Separating spin and orbital susceptibility with the Knight shift: the Clogston–Jaccarino analysis

A static field B induces magnetic moments in several groups of electrons in a metal. The susceptibility adds these moments with equal weights. The NMR shift weights each moment by the field it produces at the nucleus. Two different sums of the same moments allow two unknown contributions to be separated.

Conventions and premises

The Knight shift is K = ΔB/B, where ΔB is the field that the induced moments add at the nucleus. A positive K means a resonance frequency above that of a reference in the same field. The diamagnetic shielding is taken to be equal in sample and reference, and quadrupole shifts are taken as removed. Shifts and susceptibilities are averages over three perpendicular field directions unless a direction is named.

The metal is in its normal state, has no magnetic order and responds linearly to B. The electron g factor is 2 and spin–orbit coupling is omitted. All transition-metal atoms are equivalent, and they carry all of the d moment. The sample is a sphere unless another shape is named.

Fields and moments are in SI units. If m is the induced moment per transition-metal atom, the molar susceptibility is defined as

χ = (μ₀/4π) N_A m/B.   (1)

Here μ₀ is the vacuum permeability and N_A the Avogadro constant. Expressed in cm³/mol, this χ equals the cgs value in emu/mol; the SI molar susceptibility is 4πχ. For a compound V₃X, a susceptibility per mole of formula units must be divided by 3 to fit this definition.

The total has four parts,

χ = χ_dia + χ_s + χ_orb + χ_d.   (2)

They are the diamagnetic part, the spin part of the s conduction electrons, the orbital paramagnetism of the d electrons and the spin part of the d electrons. The last three correspond to moments m_s, m_orb and m_d.

Problem 1. Spin fields at the nucleus

(a) Find the field at the centre of a spherically symmetric magnetisation M(r) that points along z and vanishes at large r. (b) Express the shifts caused by m_s and m_d through χ_s and χ_d.

Solution

(a) The magnetisation is equivalent to the current density curl M, which circles the z axis and has the azimuthal component −(dM/dr) sin θ. The Biot–Savart law gives the field at the origin as

ΔB = (μ₀/4π) ∫ (−dM/dr) (sin²θ/r²) dV.

With dV = 2πr² sin θ dr dθ, the radial integral is M(0) and the integral of sin³θ from 0 to π is 4/3. The result is the contact field,

ΔB = (2/3) μ₀ M(0).   (3)

(b) Let P be the probability density at the nucleus of an s electron at the Fermi level, normalised to one electron per transition-metal atom. Then M(0) = P m_s, and equations (1) and (3) give

K_s = (8π/3) P χ_s/N_A.   (4)

For a model metal with the assumed values P = 1/a₀³, where a₀ is the Bohr radius, and χ_s = 1.0 × 10⁻⁵ cm³/mol, the shift is K_s = 0.0939 %.

A d orbital vanishes at the nucleus, so it has no contact field of its own. Its spin dipole field is described by a traceless tensor. Because the spin response is isotropic without spin–orbit coupling, this field drops out of the average over directions.

The d spin acts instead through core polarisation. We take exchange with the d electrons to give the filled s shells a spherical magnetisation with zero total moment and central value M(0) = Q m_d. The constant Q may have either sign. Equation (3) then gives ΔB = B_cp m_d/μ_B, where μ_B is the Bohr magneton and B_cp = (2/3) μ₀ μ_B Q is the field per Bohr magneton of d spin moment. Using equation (1),

K_d = α χ_d,   α = (4π/μ₀) B_cp/(N_A μ_B).   (5)

In cgs units the same coefficient reads α = H_cp/(N_A μ_B), with H_cp in oersted and μ_B in erg/G. A B_cp of 1 T corresponds to an H_cp of 10 kOe. A negative value means that the field at the nucleus opposes the d spin moment.

Problem 2. The orbital field

Find the shift caused by m_orb, assuming that this moment resides in the d shell of the atom whose nucleus is observed and that all d orbitals share one radial function.

Solution

An electron of charge −e and mass mₑ at position r with velocity v produces at the origin the field

ΔB = −(μ₀/4π) e (r × v)/r³ = −(μ₀/4π) (e/mₑ) L/r³,

where L is its orbital angular momentum. Its orbital moment is −eL/(2mₑ). The field is therefore (μ₀/4π) 2/r³ times the moment.

With a common radial function, each matrix element of L/r³ is the corresponding element of L multiplied by the radial average ⟨r⁻³⟩. Hence ΔB = (μ₀/4π) 2⟨r⁻³⟩ m_orb, and equation (1) gives

K_orb = β χ_orb,   β = 2⟨r⁻³⟩/N_A.   (6)

The coefficient β is positive because ⟨r⁻³⟩ is. For an assumed ⟨r⁻³⟩ = 2/a₀³ it is β = 44.8 mol/cm³.

Problem 3. Which part depends on temperature?

(a) Independent electrons occupy a flat d band of width W, centred on the Fermi level, with n states per atom counting both spins. Find χ_d(T). (b) One electron occupies the orbitals d(x²−y²) and d(xy), the second lying higher by Δ. Find χ_orb(T) for a field along z. (c) Compare the two between 30 K and 300 K for the assumed values W = 50 meV and Δ = 1 eV.

Solution

(a) By symmetry the chemical potential stays at the band centre, which we take as E = 0. Let f(E) be the Fermi function and k_B the Boltzmann constant. The field shifts the two spin directions by ∓μ_B B, so

m_d = μ_B (n/2W) ∫ [f(E − μ_B B) − f(E + μ_B B)] dE,

with limits −W/2 and W/2. To first order in B the bracket is −2μ_B B df/dE. Since f(−W/2) − f(W/2) = tanh(W/4k_BT),

χ_d = (μ₀/4π) N_A μ_B² (n/W) tanh(W/4k_BT).   (7)

(b) The two orbitals have the azimuthal factors cos 2φ and sin 2φ. The operator l_z = −i ∂/∂φ has zero diagonal elements in this pair and an off-diagonal element of magnitude 2. In second order, the perturbation μ_B B l_z lowers the lower level and raises the upper one by 4μ_B²B²/Δ.

The moment of a level is −∂E/∂B, which gives +8μ_B²B/Δ for the lower level and −8μ_B²B/Δ for the upper. Their Boltzmann populations differ by tanh(Δ/2k_BT). The resulting Van Vleck susceptibility is

χ_orb = (μ₀/4π) N_A (8μ_B²/Δ) tanh(Δ/2k_BT).   (8)

(c) On cooling from 300 K to 30 K, χ_d grows by a factor of 2.23. The orbital part lies below its zero-temperature value by the fraction 2/[exp(Δ/k_BT) + 1], which is 3.2 × 10⁻¹⁷ at the higher temperature.

Thus a band whose width is comparable to k_BT gives a varying spin susceptibility, while a splitting far above k_BT gives a constant orbital one. Equation (7) also tends to a constant for W ≫ k_BT, the case we assume for the s band. From here on the premise is that χ_d alone depends on temperature, with P, B_cp and ⟨r⁻³⟩ constant. The particular form (7) is not needed.

Problem 4. The K versus χ construction

Pairs of values (χ, K) are known at several temperatures. The constants K_s, β and χ₀ = χ_dia + χ_s are supplied. Find B_cp, χ_orb and χ_d(T).

Solution

Adding the three shifts gives

K(T) = K_s + β χ_orb + α χ_d(T),   (9)

which in cgs molar units is

K(T) = K_s + 2⟨r⁻³⟩ χ_orb/N_A + [H_cp/(N_A μ_B)] χ_d(T).

Equation (2) gives χ_d = χ − χ₀ − χ_orb. Substituting this into equation (9) removes the temperature:

K = K₀ + α χ,   K₀ = K_s − α χ₀ + (β − α) χ_orb.   (10)

The points therefore lie on a straight line in the (χ, K) plane, whatever the form of χ_d(T). Call it the data line. Its slope is α, so B_cp = (μ₀/4π) N_A μ_B α follows without any of the supplied constants.

Now build up the metal one contribution at a time. Diamagnetism and s electrons place it at the point (χ₀, K_s). Adding orbital susceptibility moves it from there along the orbital line,

K = K_s + β (χ − χ₀).   (11)

Adding d spin susceptibility then moves it along the data line. The corner of this path lies on both lines and is the state with χ_d = 0.

To find the corner, subtract equation (11) from equation (10). The difference is (β − α)(χ_orb + χ₀ − χ), so for β ≠ α the lines cross at χ* = χ₀ + χ_orb. In terms of the slope and intercept of the data line,

χ_orb = χ* − χ₀ = (K₀ + α χ₀ − K_s)/(β − α),   (12)

χ_d(T) = χ(T) − χ*.   (13)

The horizontal distance from the starting point to the crossing is χ_orb, and that from the crossing to a data point is χ_d at that temperature. A constant portion of the d spin susceptibility also moves the point along the data line, so it is counted in χ_d and kept apart from χ_orb. For negative α the denominator is β + |α|, which is positive, so the crossing exists.

Problem 5. What can bias the result?

Find the effect of (a) small errors in K_s, χ₀ and β, (b) an orbital part that changes with temperature by ε times the change in χ_d, and (c) an ellipsoidal sample with demagnetising factor D along the field.

Solution

(a) The data fix α and K₀. Differentiating equation (12) with these held constant gives

δχ_orb = (−δK_s + α δχ₀ − χ_orb δβ)/(β − α).   (14)

Equation (13) then gives δχ_d = −δχ₀ − δχ_orb at every temperature. Such errors offset the whole curve χ_d(T) and leave its differences between temperatures unchanged.

(b) A change δχ_d now changes K by (α + εβ) δχ_d and χ by (1 + ε) δχ_d. For constant ε ≠ −1 the points still lie on a straight line, with slope

α′ = (α + εβ)/(1 + ε).   (15)

Straightness therefore does not prove that χ_orb is constant; that remains a premise.

(c) Treat the other atoms as a continuum of magnetisation M outside a spherical cavity around the nucleus. The demagnetising field contributes −Dμ₀M and the Lorentz cavity field contributes μ₀M/3. If V_m is the volume per mole of transition-metal atoms, equation (1) gives μ₀M/B = 4πχ/V_m to first order in χ. The extra shift is

K_shape = σ χ,   σ = 4π (1/3 − D)/V_m.   (16)

It vanishes for a sphere, where D = 1/3. For other shapes it changes the slope to α + σ and leaves the intercept K₀ unchanged.

Problem 6. ⁵¹V in V₃Si and V₃Ga

Two spherical model samples stand for V₃Si and V₃Ga. The readings below are made up for this exercise, so the results describe the model samples and are not measured properties of the compounds. The susceptibility χ_fu is in cm³ per mole of formula units, and K is the ⁵¹V shift.

V₃Si model
T = 300 K:   χ_fu = 7.50 × 10⁻⁴,   K = 0.575 %
T = 200 K:   χ_fu = 8.40 × 10⁻⁴,   K = 0.519 %
T = 100 K:   χ_fu = 9.90 × 10⁻⁴,   K = 0.431 %
T = 30 K:   χ_fu = 0.00114,   K = 0.339 %

V₃Ga model
T = 300 K:   χ_fu = 9.60 × 10⁻⁴,   K = 0.384 %
T = 200 K:   χ_fu = 0.00111,   K = 0.307 %
T = 100 K:   χ_fu = 0.00138,   K = 0.174 %
T = 30 K:   χ_fu = 0.00165,   K = 0.037 %

For both samples use the model values of χ_s, K_s and β from Problems 1 and 2, and an assumed χ_dia = −2.0 × 10⁻⁵ cm³ per mole of vanadium.

(a) Find the core-polarisation fields. (b) Separate χ_orb from χ_d and decompose the shifts. (c) For the V₃Si model, find the effect of raising ⟨r⁻³⟩ by 20 %. (d) Find the apparent B_cp if the V₃Si model is a thin film of randomly oriented grains with the field normal to it. The compiled lattice constant of V₃Si, in the cubic A15 structure, is a = 4.7243 Å (listed by Zeng 2023).

Solution

(a) First form χ = χ_fu/3. With χ_av and K_av the means of the four points, the least-squares line has

α = Σ(χ − χ_av)(K − K_av)/Σ(χ − χ_av)²,   K₀ = K_av − α χ_av.

V₃Si model: α = −18.1 mol/cm³, K₀ = 1.027 %, B_cp = −10.1 T, H_cp = −101 kOe.

V₃Ga model: α = −15.0 mol/cm³, K₀ = 0.865 %, B_cp = −8.40 T, H_cp = −84.0 kOe.

The largest departure of any reading from its line is 0.0012 percentage points. Both slopes are negative, so in both models the core-polarisation field opposes the d spin moment.

(b) The starting point has χ₀ = −1.0 × 10⁻⁵ cm³/mol and K_s = 0.0939 %. Equations (12) and (13) give the susceptibilities, in cm³ per mole of vanadium, and equations (5) and (6) give the shifts.

V₃Si model
Crossing: χ* = 1.41 × 10⁻⁴
Orbital part: χ_orb = 1.51 × 10⁻⁴,   K_orb = 0.677 %
At 300 K: χ_d = 1.09 × 10⁻⁴,   K_d = -0.197 %
At 30 K: χ_d = 2.39 × 10⁻⁴,   K_d = -0.432 %

V₃Ga model
Crossing: χ* = 1.21 × 10⁻⁴
Orbital part: χ_orb = 1.31 × 10⁻⁴,   K_orb = 0.589 %
At 300 K: χ_d = 1.99 × 10⁻⁴,   K_d = -0.299 %
At 30 K: χ_d = 4.29 × 10⁻⁴,   K_d = -0.645 %

At 30 K the sums K_s + K_orb + K_d are 0.339 % and 0.037 %, which reproduce the readings to within the fit residuals. In the V₃Si model the orbital susceptibility exceeds the d spin susceptibility at the highest temperature, and the order is reversed at the lowest. In the V₃Ga model at the lowest temperature, K_orb and |K_d| are each more than ten times the net shift. Its small shift thus comes from cancellation, at the temperature where its χ_d is largest.

How much of each susceptibility is orbital, and how much is d spin? In the plot of K against χ, both models start at (χ₀, K_s) on the left, climb the same orbital line of slope β = 44.8 mol/cm³, and turn at their own crossings χ* to descend along their data lines through the made-up readings. The horizontal extent of the rise is χ_orb, and the horizontal distance from the corner to a reading is χ_d, which grows on cooling from 300 K to 30 K and brings the shift of the V₃Ga model close to zero.

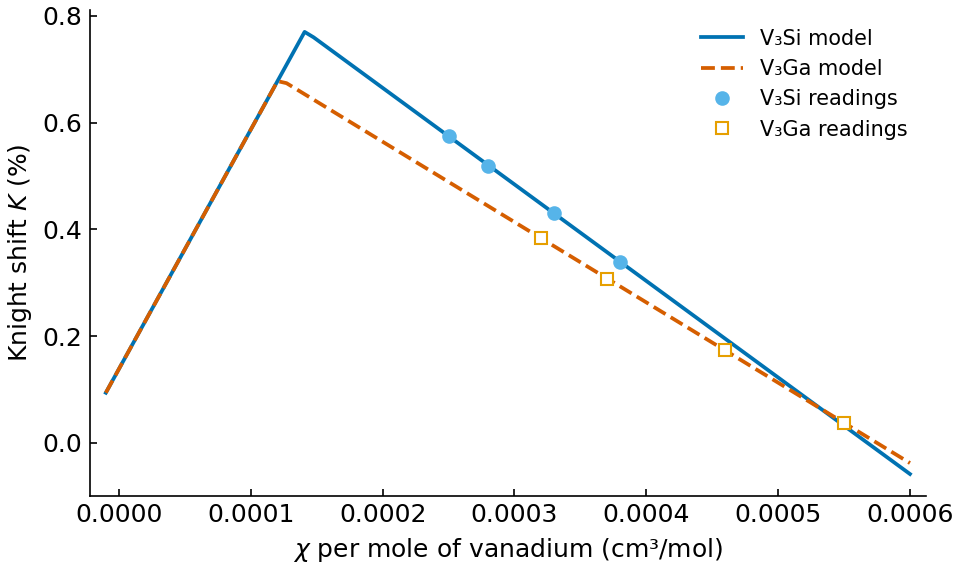

(c) The coefficient β rises to 53.8 mol/cm³, and equation (12) gives χ_orb = 1.32 × 10⁻⁴ cm³/mol, a fall of 12 %. Every value of χ_d rises by 1.9 × 10⁻⁵ cm³/mol. The slope of the data line, and with it B_cp, is unchanged.

(d) The cubic A15 cell holds two formula units and hence six vanadium atoms, so V_m = N_A a³/6 = 10.6 cm³/mol. A thin film normal to the field has D = 1, and equation (16) gives σ = −0.792 mol/cm³. The uncorrected slope would yield B_cp = −10.5 T, too large in magnitude by 4.4 %. Subtracting σχ from each film reading restores the data line of the sphere, and with it B_cp = −10.1 T and χ_orb = 1.51 × 10⁻⁴ cm³/mol.